Put two radioactive isotopes in one pot, plot the surviving nuclei on a logarithmic scale, and you get a steep line that bends into a shallow one. The late slope gives the half-life of the longer-lived isotope. The same reading works for a single model molecule with two excited states of equal energy, $|1\rangle$ and $|2\rangle$, which can both emit light and fall to the ground state. Alone, they would decay at rates $\gamma_1$ and $\gamma_2=\gamma_1/4$. Molecules A and B differ only in the angle $\theta$ between their two transition dipoles, and panel (a) doesn't say what it is. The decay curves do.

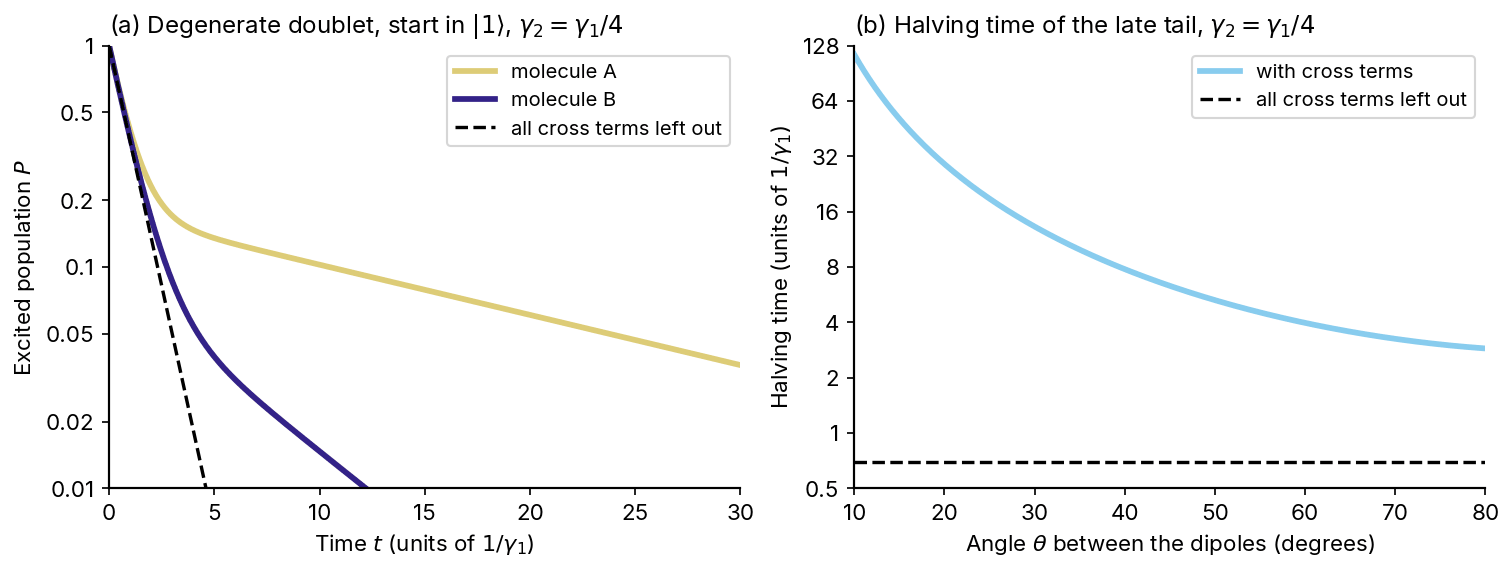

**What carries over: the ruler**

Follow the yellow curve in (a) where it has become straight. It passes 0.1 at about $t=10.5$ and 0.05 a little before 24, so the tail halves in roughly 13 time units. Take that height to the light blue curve in (b) and go down to the axis: molecule A has $\theta\approx30^\circ$.

For molecule B, use the stretch of the dark blue curve between 0.02 and 0.01, and read its angle in the same way. As a check, put your angle into $\sqrt{\gamma_1\gamma_2}\cos\theta$, the cross-damping that links the two decays. It should come out near $0.25\,\gamma_1$.

The start of the curves would not have helped. All three lines in (a) leave $P=1$ with the same slope, because the initial decay rate is $\gamma_1$ at any angle. The information sits in the bend and the tail.

**What changes: the ingredients**

In the pot, the tail can't be slower than the longest-lived isotope. Here it can. State $|2\rangle$ alone would halve in $4\ln 2\approx2.8$ time units, yet A's tail takes almost five times as long.

The reason is that the two transitions radiate into the same field, so their emission interferes. The combinations that decay with a single rate are superpositions of $|1\rangle$ and $|2\rangle$. In one, the dipoles reinforce each other; in the other, they partly cancel, and the molecule emits slowly. The smaller the angle, the better the cancellation, hence the steep climb towards the left of (b).

The starting amounts change their meaning too. In the pot, you choose how much of each isotope to put in. The molecule starts entirely in $|1\rangle$, and the angle decides how much of that state belongs to the slow superposition. This gives a second test of the result for A.

- **From the tail's slope:** the slow rate is $\ln2/13\approx0.053$ in units of $\gamma_1$. The two decay rates must add up to $\gamma_1+\gamma_2$, so the fast one is $1.25-0.053=1.197$. For their weighted average to equal the initial rate, 1, the slow share must be
$$w=\frac{1.197-1}{1.197-0.053}\approx0.17.$$
- **From the tail's height:** lay a ruler along the straight yellow part and extend it back to $t=0$. It meets the vertical axis at about the same value.

For isotopes, slope and intercept are independent facts. Here, once $\gamma_2/\gamma_1$ is known, they are two readings of one angle. Without that knowledge, the yellow curve alone could equally well come from a suitable pot of two independent emitters.

**Where the method gets hard**

Look at the right edge of (b). The light blue curve stays well above the dashed line, even though at $90^\circ$ the cross terms vanish and the population must follow the dashed decay in (a). The tail doesn't disappear by speeding up to $\gamma_1$; it disappears by losing its share. At $80^\circ$ the slow part holds only about 1% of the initial population, and the flattening curve in (b) turns a small error in halving time into a large error in angle. Nearly perpendicular dipoles are therefore the hardest to measure this way, while a small angle leaves a tail that is both strong and slow.